# Iron carry-over along a corroding hydrogen chloride line

**Student:** The wall of this heated line is covered with iron chloride, and the chloride has an equilibrium vapour concentration $c_e$. So the gas leaves with $c_e$, and the iron delivered per time is $Qc_e$. Double the flow and you double the iron, without limit.

**Lecturer:** That assumes the gas has time to reach equilibrium. Let the wall release iron at a finite rate and see what follows. The premises are these:

1. The line has length $L$ and wetted perimeter $P$. The gas enters at $x=0$ free of iron and leaves at $x=L$.
2. The volume flow $Q$ is counted at the temperature and pressure of the line. Both are uniform, and the iron vapour and the corrosion reaction do not alter $Q$, so $Q$ is the same at every $x$.
3. The concentration $c(x)$ is the number of iron atoms per gas volume, averaged over the cross-section with the local flow as weight. Iron moves along the line with the flow, and diffusion along the axis is left out.
4. The wall releases iron into the gas at the rate $k(c_e-c)$ per area and time. The coefficient $k$, a velocity, is positive, the same at every $x$ and independent of $Q$.
5. The deposit covers the whole wall and does not run out, and $c_e$ is fixed. The state is steady, and no iron is formed or lost within the gas.

**Student:** Why the difference $c_e-c$, rather than a constant release rate?

**Lecturer:** At $c=c_e$ evaporation and condensation balance, so the net release must be zero there. Premise 4 is a linear law with this property.

## The balance

**Lecturer:** Take the slice from $x$ to $x+\Delta x$. By premise 3, iron enters it with the gas at the rate $Qc(x)$ and leaves at the rate $Qc(x+\Delta x)$. In the steady state the difference comes from the wall:

$$Qc(x+\Delta x)-Qc(x)=\int_x^{x+\Delta x}kP\,[c_e-c(x')]\,dx'.$$

Divide by $\Delta x$ and let $\Delta x\to0$:

$$Q\frac{dc}{dx}=kP\,(c_e-c).$$

**Student:** Now you divide by $c_e-c$ and integrate. But what if $c_e-c$ is zero somewhere?

**Lecturer:** Then avoid the division. Set $u=c_e-c$. Since $c_e$ is constant, $du/dx=-(kP/Q)\,u$. The product rule gives

$$\frac{d}{dx}\left[u\,e^{kPx/Q}\right]=\left(\frac{du}{dx}+\frac{kP}{Q}u\right)e^{kPx/Q}=0.$$

The bracket is therefore constant. At the inlet $c=0$, so its value is $c_e$, and $u=c_e\,e^{-kPx/Q}$. Hence

$$c(x)=c_e\left[1-e^{-kPx/Q}\right].$$

At the outlet, with the abbreviation $N=kPL/Q$,

$$c(L)=c_e\left[1-e^{-N}\right].$$

The exponential is positive for every finite $N$, so the gas stays below $c_e$.

## The iron delivered

**Student:** This says that more flow makes $N$ smaller, so the gas gets cleaner. Then more flow must also bring less iron to the chamber.

**Lecturer:** The first half is right. The second confuses concentration with delivery. The iron delivered per time is

$$\dot M=Qc(L)=Qc_e\left[1-e^{-kPL/Q}\right].$$

One factor rises with $Q$ and the other falls. To see which wins, add up what the wall releases:

$$\dot M=\int_0^L kP\,[c_e-c(x)]\,dx=kPc_e\int_0^L e^{-kPx/Q}\,dx.$$

**Student:** Is that the same quantity?

**Lecturer:** Do the integral. It equals $(Q/kP)\,(1-e^{-kPL/Q})$, and the prefactor $kPc_e$ turns this into $Qc_e(1-e^{-kPL/Q})$. Now look at the integrand. For each $x>0$, a larger $Q$ makes $e^{-kPx/Q}$ larger. The integral therefore grows with $Q$, and so does $\dot M$. In physical terms, faster gas stays further from equilibrium, so each part of the wall beyond the inlet releases more.

**Student:** I'd like to see the slope as well.

**Lecturer:** Differentiate the product, using $dN/dQ=-N/Q$:

$$\frac{d\dot M}{dQ}=c_e\left[1-e^{-N}-Ne^{-N}\right]=c_e\left[1-(1+N)e^{-N}\right].$$

For $N>0$ the series of $e^N$ has positive terms, so $e^N>1+N$ and the slope is positive. It tends to $c_e$ as $Q\to0$, where $N\to\infty$, and to zero as $Q\to\infty$, where $N\to0$.

## The two limits

**Student:** A slope that tends to zero does not prove a ceiling. A logarithm has such a slope too.

**Lecturer:** Correct, so we need bounds. The integrand is below 1 for $x>0$, which gives

$$\dot M<kPLc_e.$$

For a lower bound, note that $e^{-s}$ is convex and has the tangent $1-s$ at $s=0$. Hence $e^{-s}\ge1-s$, with equality at $s=0$ alone. Put $s=kPx/Q$ and integrate:

$$\int_0^L e^{-kPx/Q}\,dx>\int_0^L\left(1-\frac{kPx}{Q}\right)dx=L\left(1-\frac N2\right).$$

Together,

$$kPLc_e\left(1-\frac{kPL}{2Q}\right)<\dot M<kPLc_e.$$

As $Q\to\infty$ the left side tends to $kPLc_e$, and so does $\dot M$. This is the ceiling. It is approached from below and not reached at any finite flow.

**Student:** And my formula $Qc_e$?

**Lecturer:** It belongs to the other limit. Since $1-e^{-N}<1$, we have $0<\dot M<Qc_e$, so $\dot M\to0$ as $Q\to0$. The ratio $\dot M/(Qc_e)=1-e^{-N}$ tends to 1 there. At low flow the gas saturates, and its capacity to carry iron sets the delivery. At high flow the delivery saturates, and the release rate of the wall sets it.

**Student:** Suppose $k$ rises with $Q$. Does the ceiling survive?

**Lecturer:** Not if $k$ follows a power law. Replace the constant by $k=k_0(Q/Q_0)^m$ with $0<m<1$ and positive constants $k_0$ and $Q_0$. The balance along $x$ is unchanged, because $k$ is still the same at every $x$. Now $N$ varies as $Q^{m-1}$ and tends to zero at high flow. The lower bound then grows as $kPLc_e$, that is as $Q^m$, and $\dot M$ has no ceiling. So without the premise that $k$ does not depend on $Q$, the ceiling can fail.

## A heated hydrogen chloride line

**Student:** Give me numbers, then.

**Lecturer:** Take a model line of inner diameter 4 mm and length 1 m, at 400 K and 200 kPa. Let the transfer coefficient be an assumed 1 mm/s, and the equilibrium concentration of iron in the chloride vapour an assumed 2 × 10¹⁷ m⁻³. The results belong to this model. With the perimeter $P=\pi d$, the product $kPL$ is 12.6 cm³/s. The ceiling $kPLc_e$ is 2.51 × 10¹² iron atoms per second.

To state the purity, treat the hydrogen chloride as an ideal gas with $p/(k_BT)$ molecules per volume, where $p$ is the pressure, $T$ the temperature and $k_B$ the Boltzmann constant. The number of iron atoms per gas molecule is then $c(L)\,k_BT/p$. For three flows, counted at line conditions:

| $Q$ (cm³/s) | $N$ | $c(L)/c_e$ | Fe atoms per $10^9$ gas molecules | $\dot M$ (Fe atoms/s) | $\dot M/(kPLc_e)$ |
|---|---|---|---|---|---|
| 1 | 12.6 | 1.00 | 5.52 | 2.00 × 10¹¹ | 0.0796 |
| 10 | 1.26 | 0.715 | 3.95 | 1.43 × 10¹² | 0.569 |
| 100 | 0.126 | 0.118 | 0.652 | 2.36 × 10¹² | 0.940 |

**Student:** So from the second row to the third the gas gets cleaner, yet more iron arrives.

**Lecturer:** Yes. The flow is multiplied by 10, the concentration by 0.165 and the delivery by 1.65. At the largest flow the lower bound puts the delivery above the fraction 0.937 of the ceiling, and the table agrees.

The two curves cross at $Q=kPL$, here 12.6 cm³/s: with rising flow the outlet concentration falls away from $c_e$, while the delivery climbs towards its ceiling. Each is plotted as a fraction of that limiting value against the flow at line conditions, with the inner diameter fixed at 4 mm, the length at 1 m and $k$ at 1 mm/s.

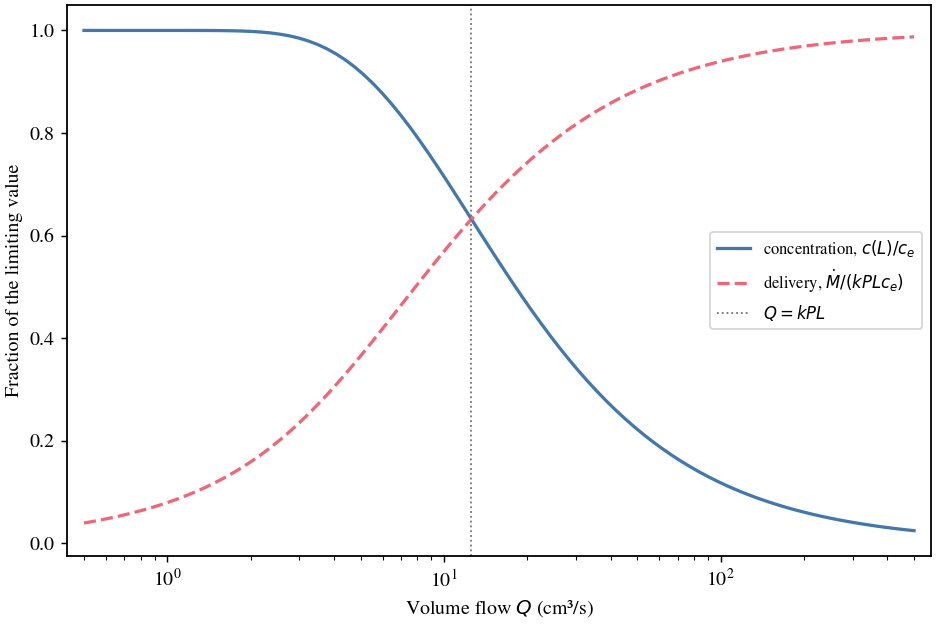

**Student:** And as a mass?

**Lecturer:** With an iron atom of mass 55.845 amu, the ceiling amounts to 0.0201 mg of iron over 86400 s, one day. In this model, no increase in flow at the same $k$, $c_e$ and wall area can carry more than that out of the line in a day.